\section*{The particle--hole propagator in Lehmann form and the $\pi\to\pi^*$ transition of a model of ethylene}

\subsection*{Premises and conventions}

I take $N$ electrons in a finite set of orthonormal spin orbitals $p,q,r,s$, with $\{a_p,a_q^\dagger\}=\delta_{pq}$ and $\{a_p,a_q\}=0$. The Hamiltonian $H$ is Hermitian, independent of time, and conserves the particle number. Its orthonormal $N$-electron eigenstates $|n\rangle$ have energies $E_n$. I work at zero temperature and assume that the lowest of these states, $|0\rangle$, is nondegenerate, so that
\begin{equation}
\omega_n=E_n-E_0>0\qquad(n\neq0).
\end{equation}
I set $\hbar=1$, which makes frequencies energies, and write the imaginary unit as an upright $\mathrm{i}$.

For the two pair operators I use the abbreviations $A=a_q^\dagger a_p$ and $B=a_r^\dagger a_s$. Their fluctuations are $\delta A=A-\langle0|A|0\rangle$ and likewise $\delta B$, and they evolve as $\delta A(t)=e^{\mathrm{i}Ht}\delta A\,e^{-\mathrm{i}Ht}$. I define the particle--hole propagator by
\begin{equation}\label{eq:def}
\Pi_{pq,rs}(t)=-\mathrm{i}\,\langle0|\mathcal{T}\,\delta A(t)\,\delta B(0)|0\rangle .
\end{equation}
The symbol $\mathcal{T}$ puts the later operator on the left. Exchanging two pairs of fermion operators is an even permutation, so the ordering brings no sign. My Fourier convention, for real $\omega$, is
\begin{equation}\label{eq:ft}
\Pi_{pq,rs}(\omega)=\lim_{\eta\to0^+}\int_{-\infty}^{\infty}dt\,e^{\mathrm{i}\omega t-\eta|t|}\,\Pi_{pq,rs}(t),
\end{equation}
with the limit understood in the sense of distributions and denoted by $\mathrm{i}0$ in denominators.

\subsection*{Problem 1. The two time orderings}

Write $\Pi_{pq,rs}(t)$ as a sum over eigenstates, and find what the subtraction of the mean values removes.

\paragraph{Solution.}
Both $A$ and $B$ conserve the particle number, so I can insert $1=\sum_n|n\rangle\langle n|$, taken over the $N$-electron states, between them. The term $n=0$ drops out because $\langle0|\delta A|0\rangle=0$. For $n\neq0$ the subtracted constant has no matrix element, by orthogonality, and
\begin{equation}
\langle0|\delta A(t)|n\rangle=e^{-\mathrm{i}\omega_nt}\langle0|A|n\rangle,\qquad
\langle n|\delta A(t)|0\rangle=e^{\mathrm{i}\omega_nt}\langle n|A|0\rangle .
\end{equation}
I need the first of these for $t>0$, where $A$ stands on the left, and the second for $t<0$. With the step function $\Theta$,
\begin{equation}\label{eq:time}
\begin{split}
\Pi_{pq,rs}(t)=-\mathrm{i}\sum_{n\neq0}\Big[&\Theta(t)\,\langle0|A|n\rangle\langle n|B|0\rangle\,e^{-\mathrm{i}\omega_nt}\\
&+\Theta(-t)\,\langle0|B|n\rangle\langle n|A|0\rangle\,e^{\mathrm{i}\omega_nt}\Big].
\end{split}
\end{equation}
Without the subtraction, the term $n=0$ would add the constant $-\mathrm{i}\langle0|A|0\rangle\langle0|B|0\rangle$ for both signs of $t$. Its Fourier transform is proportional to $\delta(\omega)$, and this is the piece that definition \eqref{eq:def} removes. The remaining frequencies are excitation energies at fixed electron number.

\subsection*{Problem 2. The Lehmann form}

Transform \eqref{eq:time} to frequency and locate the poles.

\paragraph{Solution.}
The sum is finite, so I integrate term by term. For $\eta>0$ the integrands vanish at infinite time, and the two half-axes give
\begin{equation}
-\mathrm{i}\int_0^\infty dt\,e^{\mathrm{i}(\omega-\omega_n)t-\eta t}
=\frac{-\mathrm{i}}{\eta-\mathrm{i}(\omega-\omega_n)}
=\frac{1}{\omega-\omega_n+\mathrm{i}\eta},
\end{equation}
\begin{equation}
-\mathrm{i}\int_{-\infty}^0dt\,e^{\mathrm{i}(\omega+\omega_n)t+\eta t}
=\frac{-\mathrm{i}}{\eta+\mathrm{i}(\omega+\omega_n)}
=-\frac{1}{\omega+\omega_n-\mathrm{i}\eta}.
\end{equation}
Restoring the pair operators, I obtain the Lehmann form,
\begin{equation}\label{eq:lehmann}
\begin{split}
\Pi_{pq,rs}(\omega)=\sum_{n\neq0}\bigg[&\frac{\langle0|a_q^\dagger a_p|n\rangle\langle n|a_r^\dagger a_s|0\rangle}{\omega-\omega_n+\mathrm{i}0}\\
&-\frac{\langle0|a_r^\dagger a_s|n\rangle\langle n|a_q^\dagger a_p|0\rangle}{\omega+\omega_n-\mathrm{i}0}\bigg].
\end{split}
\end{equation}
The relative minus sign has come from the integral over negative times. The poles at $+\omega_n$ lie just below the real axis, and those at $-\omega_n$ lie just above it. I made no expansion in the interaction, so \eqref{eq:lehmann} holds at any interaction strength under the premises stated at the start.

\subsection*{Problem 3. Residues, symmetry and a sum rule}

Treat $\Pi$ as a matrix with row index $(pq)$ and column index $(rs)$. Find the sign of its residues, relate positive to negative frequencies, and evaluate the coefficient of $1/\omega$ at large $\omega$.

\paragraph{Solution.}
I define the transition amplitudes $X^n_{pq}=\langle0|a_q^\dagger a_p|n\rangle$. Hermitian conjugation gives $\langle n|a_r^\dagger a_s|0\rangle=(X^n_{rs})^*$. State $n$ therefore contributes the residues
\begin{equation}
X^n_{pq}(X^n_{rs})^*\quad\text{at }+\omega_n,\qquad
-(X^n_{qp})^*X^n_{sr}\quad\text{at }-\omega_n .
\end{equation}
The first is the outer product of a vector with its own conjugate, hence positive semidefinite. The second is the negative of such a product. Degenerate states add their contributions, and a state whose amplitudes all vanish contributes no pole.

If I exchange $A$ with $B$ and reverse the sign of $\omega$, the two terms of \eqref{eq:lehmann} turn into each other. In terms of indices,
\begin{equation}\label{eq:cross}
\Pi_{pq,rs}(\omega)=\Pi_{sr,qp}(-\omega).
\end{equation}
The poles of the whole matrix thus come in pairs $\pm\omega_n$, although a single element can have different weights at the two members of a pair.

At large $\omega$ each denominator tends to $\omega$. I may put the term $n=0$ back into the resulting sum, since its two numerators cancel. Completeness then leaves $\langle0|[A,B]|0\rangle$, and the anticommutation rules give $[a_q^\dagger a_p,a_r^\dagger a_s]=\delta_{pr}a_q^\dagger a_s-\delta_{qs}a_r^\dagger a_p$. Hence
\begin{equation}\label{eq:sum}
\lim_{\omega\to\infty}\omega\,\Pi_{pq,rs}(\omega)
=\delta_{pr}\langle0|a_q^\dagger a_s|0\rangle-\delta_{qs}\langle0|a_r^\dagger a_p|0\rangle .
\end{equation}
For a diagonal element the residues add up to $f_q-f_p$, where $f_p=\langle0|a_p^\dagger a_p|0\rangle$ is the ground-state occupation.

\subsection*{Problem 4. Contraction with an observable}

For a Hermitian one-body operator $Q=\sum_{rs}Q_{rs}a_r^\dagger a_s$, form $\Pi_{QQ}=\sum_{pqrs}Q_{qp}\Pi_{pq,rs}Q_{rs}$. Show that its value at zero frequency is the static response, and find the energy-weighted sum of its residues at positive frequency.

\paragraph{Solution.}
After the contraction both numerators in \eqref{eq:lehmann} equal $|\langle n|Q|0\rangle|^2$. I write
\begin{equation}\label{eq:QQ}
\Pi_{QQ}(\omega)=\sum_{n\neq0}|\langle n|Q|0\rangle|^2L(\omega;\omega_n),
\end{equation}
where
\begin{equation}
L(\omega;w)=\frac{1}{\omega-w+\mathrm{i}0}-\frac{1}{\omega+w-\mathrm{i}0},\qquad L(0;w)=-\frac{2}{w}.
\end{equation}
Now I add a static term $\lambda Q$ to $H$. Nondegenerate perturbation theory gives the ground-state energy through second order as
\begin{equation}
E(\lambda)=E_0+\lambda\langle0|Q|0\rangle-\lambda^2\sum_{n\neq0}\frac{|\langle n|Q|0\rangle|^2}{\omega_n}+O(\lambda^3).
\end{equation}
By the Hellmann--Feynman theorem the mean value of $Q$ in the perturbed ground state is $dE/d\lambda$. A second derivative yields
\begin{equation}\label{eq:static}
\frac{d\langle Q\rangle}{d\lambda}\bigg|_{\lambda=0}
=-2\sum_{n\neq0}\frac{|\langle n|Q|0\rangle|^2}{\omega_n}=\Pi_{QQ}(0).
\end{equation}
For the weighted sum I expand $[Q,[H,Q]]=2QHQ-HQ^2-Q^2H$. Its ground-state mean is $2\langle0|Q(H-E_0)Q|0\rangle$, and inserting the eigenstates gives
\begin{equation}\label{eq:ews}
2\sum_{n\neq0}\omega_n|\langle n|Q|0\rangle|^2=\langle0|[Q,[H,Q]]|0\rangle .
\end{equation}

\subsection*{Problem 5. A determinant}

Evaluate \eqref{eq:lehmann} for the one-body Hamiltonian $H_0=\sum_p\varepsilon_pa_p^\dagger a_p$. Its ground state is the determinant $|\Phi\rangle$ of the $N$ lowest spin orbitals. Assume $\varepsilon_a>\varepsilon_i$ for every empty orbital $a$ and occupied orbital $i$.

\paragraph{Solution.}
The occupations $f_p$ are now 0 or 1. For $r=s$ the vector $a_r^\dagger a_s|\Phi\rangle$ is a multiple of $|\Phi\rangle$ and has no overlap with excited states. For $r\neq s$ it vanishes unless $s$ is occupied and $r$ is empty. The states that contribute are therefore the single excitations $|\Phi_i^a\rangle=a_a^\dagger a_i|\Phi\rangle$. They are orthonormal eigenstates of $H_0$, with
\begin{equation}
\omega_{ai}=\varepsilon_a-\varepsilon_i,\qquad
X^{ai}_{pq}=\langle\Phi|a_q^\dagger a_p|\Phi_i^a\rangle=\delta_{pa}\delta_{qi}.
\end{equation}
The first numerator of \eqref{eq:lehmann} requires $p=r=a$ and $q=s=i$. The second requires $p=r=i$ and $q=s=a$, so that its excitation energy is $\varepsilon_q-\varepsilon_p$. Together they give
\begin{equation}\label{eq:pi0}
\Pi^0_{pq,rs}(\omega)=\delta_{pr}\delta_{qs}\bigg[\frac{(1-f_p)f_q}{\omega-(\varepsilon_p-\varepsilon_q)+\mathrm{i}0}
-\frac{f_p(1-f_q)}{\omega-(\varepsilon_p-\varepsilon_q)-\mathrm{i}0}\bigg].
\end{equation}
The element $\Pi^0_{ai,ai}$ has a pole of residue $+1$ at $+(\varepsilon_a-\varepsilon_i)$. The element $\Pi^0_{ia,ia}$ has a pole of residue $-1$ at $-(\varepsilon_a-\varepsilon_i)$, as \eqref{eq:cross} demands. The residues in \eqref{eq:pi0} add up to $(1-f_p)f_q-f_p(1-f_q)=f_q-f_p$, in agreement with \eqref{eq:sum}. I have used two premises here: the state is a determinant, and the time evolution is generated by $H_0$.

\subsection*{Problem 6. The $\pi$ bond of ethylene as a determinant}

Model the $\pi$ system of ethylene by two electrons in two orthonormal real orbitals, one on each carbon atom, with fixed nuclei and a frozen $\sigma$ frame. With site operators $c_{j\sigma}$, $\hat n_{j\sigma}=c_{j\sigma}^\dagger c_{j\sigma}$ and $\hat n_j=\hat n_{j\uparrow}+\hat n_{j\downarrow}$, take
\begin{equation}\label{eq:model}
H=-\beta\sum_\sigma\big(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\big)
+U\sum_{j=1}^2\hat n_{j\uparrow}\hat n_{j\downarrow}+V\hat n_1\hat n_2 .
\end{equation}
The hopping energy $\beta>0$ and the repulsions $U\geq V\geq0$ are assumed parameters of the model. Find the poles of $\Pi^0$ when $H_0$ is the Fock operator of the doubly occupied bonding orbital.

\paragraph{Solution.}
I label the bonding orbital $\pi$ by $g$ and the antibonding orbital $\pi^*$ by $u$:
\begin{equation}
a_{g\sigma}=\frac{c_{1\sigma}+c_{2\sigma}}{\sqrt2},\qquad
a_{u\sigma}=\frac{c_{1\sigma}-c_{2\sigma}}{\sqrt2}.
\end{equation}
The hopping term becomes $-\beta(\hat n_g-\hat n_u)$, where the number operators include both spins. The orbital products $gg$ and $uu$ put the weights $(\frac{1}{2},\frac{1}{2})$ on the two sites, and the product $gu$ puts $(\frac{1}{2},-\frac{1}{2})$. A two-electron integral $(xy|x'y')$ couples the weights of $xy$ and $x'y'$ by $U$ on the same site and by $V$ between sites. This gives
\begin{equation}
(gg|gg)=(gg|uu)=J=\frac{U+V}{2},\qquad (gu|gu)=K=\frac{U-V}{2},
\end{equation}
and $(gg|gu)=0$. The closed-shell Fock matrix is the hopping matrix plus $2(xy|gg)-(xg|gy)$. Its element between $g$ and $u$ vanishes, so these orbitals are self-consistent, and its diagonal elements are
\begin{equation}
\varepsilon_g=-\beta+J,\qquad \varepsilon_u=\beta+2(gg|uu)-(gu|gu) .
\end{equation}
By \eqref{eq:pi0} the poles lie at $\pm\Delta$, with
\begin{equation}\label{eq:gap}
\Delta=\varepsilon_u-\varepsilon_g=2\beta+J-K=2\beta+V .
\end{equation}
The orbital energies do not depend on spin, so the singlet and triplet excitations of $H_0$ share this pair of poles.

\subsection*{Problem 7. The same bond with the interaction kept}

Diagonalise \eqref{eq:model} and construct $\Pi_{ug,ug}$, $\Pi_{ug,gu}$ and $\Pi_{uu,uu}$, with all four indices referring to spin up.

\paragraph{Solution.}
The pair operators in question conserve the number of electrons of each spin. I can therefore work with the four states $|xy\rangle=a_{x\uparrow}^\dagger a_{y\downarrow}^\dagger|\mathrm{vac}\rangle$, where $x,y\in\{g,u\}$. A spin-up pair operator acts on the first label and a spin-down one on the second, with no extra sign. I introduce
\begin{equation}
\zeta_\sigma=\hat n_{1\sigma}-\hat n_{2\sigma}=a_{g\sigma}^\dagger a_{u\sigma}+a_{u\sigma}^\dagger a_{g\sigma},
\end{equation}
which exchanges $g$ and $u$ for spin $\sigma$. The product $\zeta_\uparrow\zeta_\downarrow$ is $+1$ when the electrons share a site and $-1$ when they do not. In this sector, then,
\begin{equation}
H=-\beta(\hat n_g-\hat n_u)+J+K\zeta_\uparrow\zeta_\downarrow .
\end{equation}
In the bases $(|gg\rangle,|uu\rangle)$ and $(|ug\rangle,|gu\rangle)$ it splits into the blocks
\begin{equation}
\begin{pmatrix}J-2\beta&K\\K&J+2\beta\end{pmatrix},\qquad
\begin{pmatrix}J&K\\K&J\end{pmatrix}.
\end{equation}
I define $\Omega=\sqrt{4\beta^2+K^2}$ and an angle $0\leq\theta<\pi/4$ by $\cos2\theta=2\beta/\Omega$ and $\sin2\theta=K/\Omega$. The eigenstates and energies are
\begin{equation}
\begin{aligned}
|0\rangle&=\cos\theta\,|gg\rangle-\sin\theta\,|uu\rangle,&E_0&=J-\Omega,\\
|T\rangle&=(|ug\rangle-|gu\rangle)/\sqrt2,&E_T&=J-K,\\
|S\rangle&=(|ug\rangle+|gu\rangle)/\sqrt2,&E_S&=J+K,\\
|D\rangle&=\sin\theta\,|gg\rangle+\cos\theta\,|uu\rangle,&E_D&=J+\Omega.
\end{aligned}
\end{equation}
The spatially antisymmetric state $|T\rangle$ is a triplet component, and the other three are singlets. The two remaining triplet components have parallel spins on different sites and the same energy $V=J-K$. Since $\Omega>K$, the ground state is nondegenerate and \eqref{eq:lehmann} applies, with
\begin{equation}\label{eq:poles}
\omega_T=\Omega-K,\qquad\omega_S=\Omega+K,\qquad\omega_D=2\Omega .
\end{equation}
The amplitudes follow from
\begin{equation}
\begin{aligned}
a_{u\uparrow}^\dagger a_{g\uparrow}|0\rangle&=\cos\theta\,|ug\rangle=\cos\theta\,(|S\rangle+|T\rangle)/\sqrt2,\\
a_{g\uparrow}^\dagger a_{u\uparrow}|0\rangle&=-\sin\theta\,|gu\rangle=-\sin\theta\,(|S\rangle-|T\rangle)/\sqrt2,\\
a_{u\uparrow}^\dagger a_{u\uparrow}|0\rangle&=-\sin\theta\,|uu\rangle=\sin^2\theta\,|0\rangle-\sin\theta\cos\theta\,|D\rangle.
\end{aligned}
\end{equation}
Inserting them in \eqref{eq:lehmann}, I find
\begin{equation}\label{eq:ugug}
\Pi_{ug,ug}(\omega)=\frac{1}{2}\sum_{n=S,T}\bigg[\frac{\cos^2\theta}{\omega-\omega_n+\mathrm{i}0}-\frac{\sin^2\theta}{\omega+\omega_n-\mathrm{i}0}\bigg],
\end{equation}
\begin{equation}\label{eq:uggu}
\Pi_{ug,gu}(\omega)=\frac{K}{4\Omega}\big[L(\omega;\omega_T)-L(\omega;\omega_S)\big],
\end{equation}
\begin{equation}\label{eq:uuuu}
\Pi_{uu,uu}(\omega)=\frac{K^2}{4\Omega^2}\,L(\omega;\omega_D).
\end{equation}
The residues of \eqref{eq:ugug} add up to $\cos^2\theta-\sin^2\theta$. This agrees with \eqref{eq:sum}, because the occupations per spin are $f_g=\cos^2\theta$ and $f_u=\sin^2\theta$.

For $K>0$ the single pole of $\Pi^0_{ug,ug}$ has split into a singlet and a triplet pole. The same element has acquired poles at negative frequency, because $\pi^*$ is partly occupied in $|0\rangle$. The elements \eqref{eq:uggu} and \eqref{eq:uuuu} vanish in \eqref{eq:pi0}, and the second of them now carries the doubly excited state.

The case $U=V>0$ shows why Problem 5 needed both premises. Here $K=0$ and the ground state is the determinant $|gg\rangle$, yet \eqref{eq:poles} puts the singlet and triplet at $2\beta=\Delta-J$. The poles return to $\pm\Delta$ when I also switch off $J$.

\subsection*{Problem 8. The $\pi\to\pi^*$ transition of the ethylene model}

Put the sites at $z=\pm d/2$, and take the summed electron coordinate along the bond to be $Z=(d/2)(\hat n_1-\hat n_2)$. Use the assumed values $\beta=3$~eV, $U=10$~eV, $V=7$~eV and $d=1.3$~\AA. Find the dipole-allowed pole, its strength and the static polarisability along the bond, for the determinant and for the interacting model.

\paragraph{Solution.}
Since $Z=(d/2)(\zeta_\uparrow+\zeta_\downarrow)$, it maps both $|gg\rangle$ and $|uu\rangle$ to $(d/\sqrt2)|S\rangle$. Therefore
\begin{equation}
Z|0\rangle=\frac{d}{\sqrt2}(\cos\theta-\sin\theta)\,|S\rangle .
\end{equation}
The triplet and the doubly excited state have zero dipole amplitude, and \eqref{eq:QQ} reduces to one pair of poles:
\begin{equation}\label{eq:ZZ}
\Pi_{ZZ}(\omega)=\frac{d^2}{2}\Big(1-\frac K\Omega\Big)L(\omega;\omega_S),\qquad
\Pi^0_{ZZ}(\omega)=\frac{d^2}{2}L(\omega;\Delta).
\end{equation}
I check the strength with \eqref{eq:ews}. The interaction commutes with $Z$, and each hop changes $Z$ by $\pm d$, so $[Z,[H,Z]]=\beta d^2(\hat n_g-\hat n_u)$. Its mean value is $2\beta d^2\cos2\theta=4\beta^2d^2/\Omega$. The left side of \eqref{eq:ews} is $d^2(\Omega+K)(\Omega-K)/\Omega$, which is the same.

A static field $\mathcal{E}$ along the bond adds $e\mathcal{E}Z$ to $H$, where $-e$ is the electron charge, and the dipole moment is $-e\langle Z\rangle$. Equation \eqref{eq:static} then gives the polarisability $\alpha=-e^2\Pi_{ZZ}(0)$, that is,
\begin{equation}
\alpha=\frac{e^2d^2}{\Omega}\,\frac{\Omega-K}{\Omega+K},\qquad \alpha^0=\frac{e^2d^2}{\Delta}.
\end{equation}

The assumed parameters give $J=8.50$~eV, $K=1.50$~eV and $\Omega=6.18$~eV. All the following numbers belong to the model. I quote the polarisability as a volume by dividing its SI value by $4\pi\epsilon_0$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & determinant with $H_0$ & interacting model\\
\hline
singlet $\pi\to\pi^*$ poles (eV) & $\pm13.00$ & $\pm7.68$\\
triplet $\pi\to\pi^*$ poles (eV) & $\pm13.00$ & $\pm4.68$\\
double-excitation poles (eV) & absent & $\pm12.37$\\
$|\langle S|Z|0\rangle|^2$ (\AA$^2$) & 0.845 & 0.640\\
$\alpha/4\pi\epsilon_0$ (\AA$^3$) & 1.87 & 2.40\\
\hline
\end{tabular}
\end{center}

To trace the displacement of the poles I combine \eqref{eq:gap} and \eqref{eq:poles}:
\begin{equation}
\omega_S=\Delta-J+2(gu|gu)+(\Omega-2\beta),\qquad\omega_T=\omega_S-2(gu|gu) .
\end{equation}
The direct particle--hole attraction $J$ lowers both excitations by 8.50~eV. The exchange term $2(gu|gu)$ raises the singlet by 3.00~eV. The last term, 0.18~eV, is the amount by which $E_0$ lies below the determinant's mean energy $\langle gg|H|gg\rangle=J-2\beta$.

The singlet and triplet poles coincide at 6.00 eV for $U=V$ and move apart as $U$ grows, with the separation $U-V$. The figure shows this by following the positive poles against $U$, with $\beta=3$ eV and $V=7$ eV held fixed. The pole of the determinant stays at $\Delta=13.00$ eV, above both of them over the range shown, while the double-excitation pole $\omega_D$, which $\Pi^0$ lacks, rises through that value.

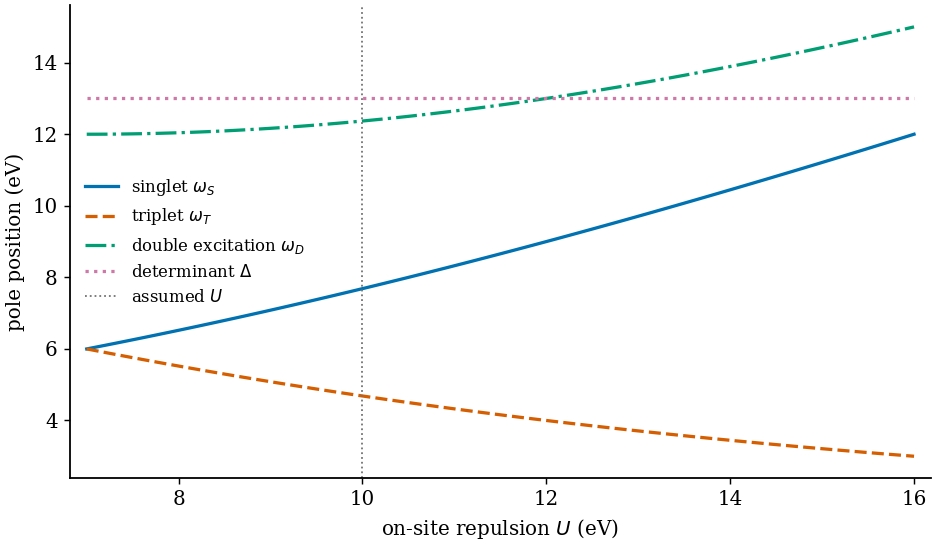

The configuration $|uu\rangle$ has the weight $\sin^2\theta=0.0149$ in the ground state. It enters the dipole strength linearly in its amplitude, through $(\cos\theta-\sin\theta)^2=1-\sin2\theta$, and reduces that strength by 24.3 percent. The lowering of the pole outweighs this loss in the polarisability, which is larger than $\alpha^0$ by the factor 1.28. In the Lehmann form \eqref{eq:ZZ}, the dipole-allowed $\pi\to\pi^*$ transition of the ethylene model is thus the pair of poles at $\pm7.68$~eV, with residues $\pm0.640$~\AA$^2$.